\section*{How much bleed keeps a nitride-strip bath below silica saturation?}

\textbf{Question.} I strip 20 nm of silicon nitride from small coupons in a test bath of hot phosphoric acid. The stirred bath holds 200 cm$^3$. One batch carries 80 cm$^2$ of nitride, and a new batch goes in every 1800 s. The dissolved silicon stays in the acid, so I plan to drain liquid at a steady rate and replace it with silicon-free acid at the same rate. The bath starts with 0.02 mg/cm$^3$ of dissolved silicon, and I assume that it saturates at 0.1 mg/cm$^3$.

How does the concentration develop, and what is the smallest bleed that keeps the bath below saturation however long I run it? Does the bath volume matter? And does it matter that the silicon arrives in batches instead of continuously?

\subsection*{Answer}

For a steady release $G$ and a saturation concentration $C_s$, the bleed must be at least $G/C_s$, and it must be larger than $G/C_s$ if a margin is to remain in the long run. The volume sets how fast the bath approaches its final level, but it does not enter this minimum. Release in batches raises the minimum, and there the volume does enter. The derivation follows, first for steady release and then for batches.

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item $C(t)$ is the mass of dissolved silicon per volume of bath liquid. The saturation value $C_s$ and the starting value $C_0$ are measured in the same way, with $0\le C_0<C_s$.
\item The bath is well mixed, so the drained liquid has the concentration $C(t)$ of the bath.
\item Feed and bleed have the same constant volume flow $q$, and the feed contains no silicon. Water lost as vapour is replaced as it leaves, and neither of these two streams carries silicon. The liquid volume $V$ is therefore constant.
\item The temperature and the acid composition are held constant, and $C_s$ is constant with them.
\item Silicon enters at a rate $G>0$ (mass per time) that does not depend on $C$. Below saturation none of it precipitates or deposits.
\end{enumerate}

The same formulas hold if the silicon is booked as silica, SiO$_2$. Then $G$, $C$, $C_0$ and $C_s$ are all multiplied by the same ratio of molar masses, and this factor cancels in $G/C_s$.

\subsubsection*{The silicon balance}

The bath contains the silicon mass $VC$. This mass grows by the release $G$, gains nothing from the feed, and loses $qC$ per unit time through the bleed. Since $V$ is constant,
\begin{equation}
V\frac{dC}{dt}=G-qC .
\label{eq:balance}
\end{equation}
For $q>0$, divide by $V$, bring the term in $C$ to the left and multiply by $e^{qt/V}$. The left side then becomes the derivative of a product:
\begin{equation}
\frac{d}{dt}\left(C\,e^{qt/V}\right)=\frac{G}{V}\,e^{qt/V}.
\end{equation}
Integration from $0$ to $t$, with $C(0)=C_0$, gives
\begin{equation}
C(t)\,e^{qt/V}-C_0=\frac{G}{V}\int_0^t e^{qs/V}\,ds=\frac{G}{q}\left(e^{qt/V}-1\right).
\end{equation}
Multiplying by $e^{-qt/V}$ and collecting terms yields
\begin{equation}
C(t)=\frac{G}{q}+\left(C_0-\frac{G}{q}\right)e^{-qt/V}.
\label{eq:solution}
\end{equation}
The exponential vanishes as $t\to\infty$, so the concentration tends to $G/q$. At this level the bleed removes silicon as fast as the coupons release it. The time constant of the approach is $V/q$.

Without bleed, \eqref{eq:balance} reduces to $dC/dt=G/V$, and the concentration rises linearly:
\begin{equation}
C(t)=C_0+\frac{Gt}{V}\qquad(q=0).
\label{eq:nobleed}
\end{equation}

\subsubsection*{The minimum bleed for steady release}

Subtract \eqref{eq:solution} from $C_s$ and write $C_s=C_s(1-e^{-qt/V})+C_s e^{-qt/V}$. The distance to saturation is then
\begin{equation}
C_s-C(t)=\left(C_s-\frac{G}{q}\right)\left(1-e^{-qt/V}\right)+\left(C_s-C_0\right)e^{-qt/V}.
\label{eq:margin}
\end{equation}
The second term is positive at every finite time, because $C_0<C_s$. The sign of the first term is the sign of $C_s-G/q$. This leaves three cases.

\begin{itemize}
\item If $q>G/C_s$, both terms are nonnegative and the second is positive, so the bath stays below saturation. In the long run it keeps the margin $C_s-G/q>0$.
\item If $q=G/C_s$, the first term is zero. The bath is below saturation at every finite time, but the margin shrinks to zero.
\item If $0<q<G/C_s$, the distance tends to the negative value $C_s-G/q$, so $C(t)$ reaches $C_s$ after a finite time.
\end{itemize}

A lasting margin therefore requires
\begin{equation}
q>q_{\min}=\frac{G}{C_s}.
\label{eq:qmin}
\end{equation}
The volume has dropped out, because the final level $G/q$ follows from a balance of rates alone.

In the third case the time to saturation follows from setting $C(t_s)=C_s$ in \eqref{eq:solution}:
\begin{equation}
e^{-qt_s/V}=\frac{G/q-C_s}{G/q-C_0}
\quad\Longrightarrow\quad
t_s=\frac{V}{q}\ln\frac{G-qC_0}{G-qC_s}.
\label{eq:ts}
\end{equation}
Here $G>qC_s>qC_0$ holds. The numerator exceeds the denominator and both are positive, so $t_s>0$. Without bleed, \eqref{eq:nobleed} gives instead
\begin{equation}
t_0=\frac{V(C_s-C_0)}{G}.
\label{eq:t0}
\end{equation}
Thus a larger volume delays saturation in proportion to $V$, but it cannot replace the missing bleed.

\subsubsection*{Release in batches}

Now replace the steady release by equal batches. Each batch adds the silicon mass $m$ at one instant, the first at $t=0$ and the others at intervals $T$. The mean release rate is $G=m/T$. The other premises are unchanged.

Between two batches there is no release. Equation \eqref{eq:balance} with $G=0$ then makes the concentration decay as $e^{-qt/V}$, so over one interval it falls by the factor
\begin{equation}
r=e^{-qT/V},\qquad 0<r<1 .
\end{equation}
Let $P_n$ be the concentration just after batch $n$. This is the highest value until the next batch. The next batch adds $m/V$ to what is left, hence
\begin{equation}
P_{n+1}=rP_n+\frac{m}{V},\qquad P_1=C_0+\frac{m}{V}.
\label{eq:map}
\end{equation}
A peak that repeats itself satisfies $P_*=rP_*+m/V$, which gives
\begin{equation}
P_*=\frac{m/V}{1-e^{-qT/V}}.
\label{eq:peak}
\end{equation}
Subtracting this condition from \eqref{eq:map} leaves $P_{n+1}-P_*=r(P_n-P_*)$. Repeated use of this relation gives
\begin{equation}
P_n=P_*+\left(P_1-P_*\right)r^{\,n-1}.
\label{eq:pn}
\end{equation}
Since $0<r^{n-1}\le 1$, each peak lies between $P_1$ and $P_*$, and the peaks tend to $P_*$. Two conditions therefore keep all peaks below saturation with a lasting margin: $P_1<C_s$ and $P_*<C_s$.

The first condition concerns the start and does not contain $q$. With $C_0\ge0$ it implies $m/V<C_s$. The second condition can then be solved for the bleed. From \eqref{eq:peak}, $P_*<C_s$ means $e^{-qT/V}<1-m/(VC_s)$. The right side is positive, so its logarithm exists, and
\begin{equation}
q>q_{\mathrm b}=-\frac{V}{T}\ln\left(1-\frac{m}{VC_s}\right).
\label{eq:qb}
\end{equation}

To compare this with \eqref{eq:qmin}, set $y=m/(VC_s)$, so that $0<y<1$. The functions $-\ln(1-y)$ and $y$ are both zero at $y=0$, and the first has the larger slope, $1/(1-y)>1$, for $0<y<1$. Hence $-\ln(1-y)>y$, and
\begin{equation}
q_{\mathrm b}>\frac{V}{T}\,\frac{m}{VC_s}=\frac{m}{TC_s}=\frac{G}{C_s}.
\end{equation}
Batches need more bleed than a steady release with the same mean rate. The reason is visible in the repeating state, where the time average over one interval is
\begin{equation}
\frac1T\int_0^T P_*e^{-qt/V}\,dt=\frac{P_*V}{qT}\left(1-e^{-qT/V}\right)=\frac{m}{qT}=\frac{G}{q}.
\label{eq:mean}
\end{equation}
The mean is the same as for steady release, but the peaks stand above the mean. Condition \eqref{eq:qmin} keeps the mean below saturation, and \eqref{eq:qb} keeps the peaks below it.

\subsubsection*{How much silicon a batch releases}

Take a film of composition Si$_3$N$_4$ that dissolves completely according to
\begin{equation}
\mathrm{Si_3N_4+4\,H_3PO_4+12\,H_2O\longrightarrow 3\,Si(OH)_4+4\,NH_4H_2PO_4}.
\end{equation}
Each formula unit delivers three silicon atoms to the liquid. A film of density $\rho$, thickness $d$ and total area $A$ has the mass $\rho Ad$. Multiplication by the mass fraction of silicon gives
\begin{equation}
m=\rho Ad\,\frac{3M_{\mathrm{Si}}}{3M_{\mathrm{Si}}+4M_{\mathrm N}} .
\label{eq:m}
\end{equation}
All silicon released is taken to come from this film.

\subsubsection*{Numbers for the test bath}

I use your data, $M_{\mathrm{Si}}=28.085$ amu, $M_{\mathrm N}=14.007$ amu and an assumed film density of 3 g/cm$^3$. Because the density and the saturation concentration are assumed, the results belong to this model bath.

With $d=20$ nm and $A=80$ cm$^2$, equation \eqref{eq:m} gives $m=0.288$ mg of silicon per batch. One batch every 1800 s corresponds to a mean release of $G=0.577$ mg/h. The two minimum bleeds are
\begin{equation}
q_{\min}=\frac{G}{C_s}=5.766\ \mathrm{cm^3/h},
\qquad
q_{\mathrm b}=5.808\ \mathrm{cm^3/h}.
\end{equation}
The batchwise arrival raises the requirement by 0.73 per cent.

Without any bleed, steady release at the rate $G$ would saturate the bath after $t_0=27.7$ h. A bleed of 4 cm$^3$/h is below the minimum. By \eqref{eq:ts} it postpones saturation to $t_s=51.7$ h, but does not prevent it.

A bleed of 10 cm$^3$/h is above both minima. The time constant is then $V/q=20$ h, and the long-run mean is $G/q=0.0577$ mg/cm$^3$. The first peak is $P_1=0.0214$ mg/cm$^3$, and the later peaks rise towards $P_*=0.0584$ mg/cm$^3$. All of them stay below the assumed saturation value of 0.1 mg/cm$^3$, so in this model the bath can run at that bleed without a time limit.

Without bleed and at 4 cm$^3$/h the concentration crosses the saturation line, at $q_{\min}$ it creeps towards the line from below, and at 10 cm$^3$/h it levels off well beneath it. The curves show $C(t)$ for steady release at $G=0.577$ mg/h, with $V=200$ cm$^3$ and $C_0=0.02$ mg/cm$^3$ held fixed. Above the line they merely continue the formulas, which leave out precipitation.

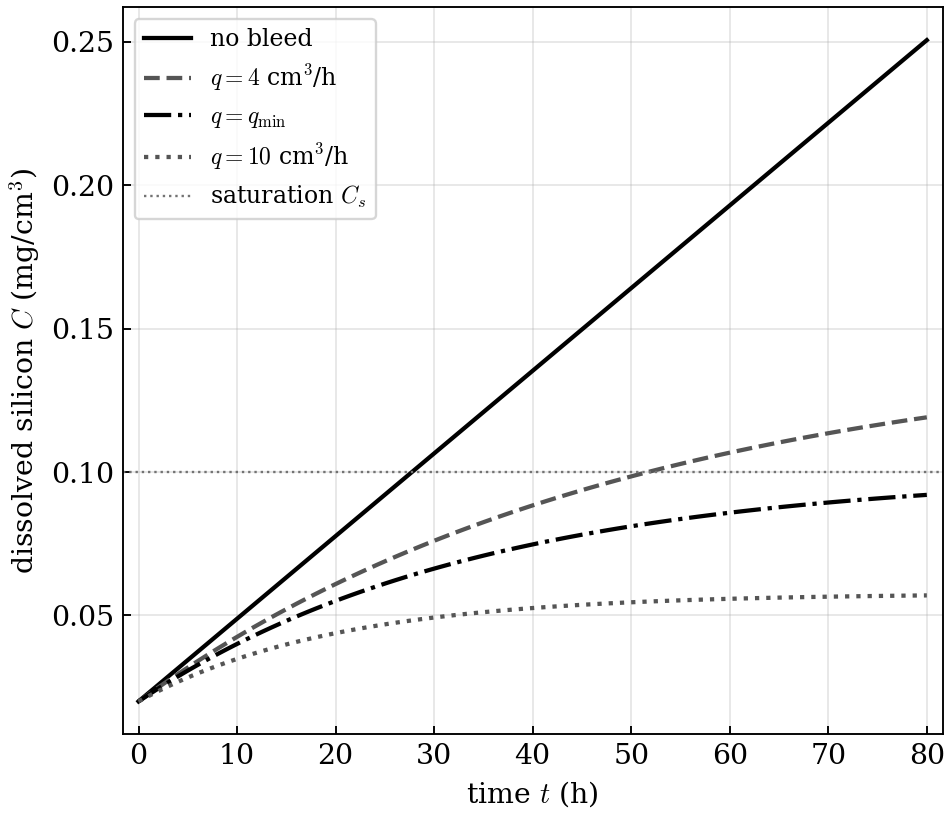

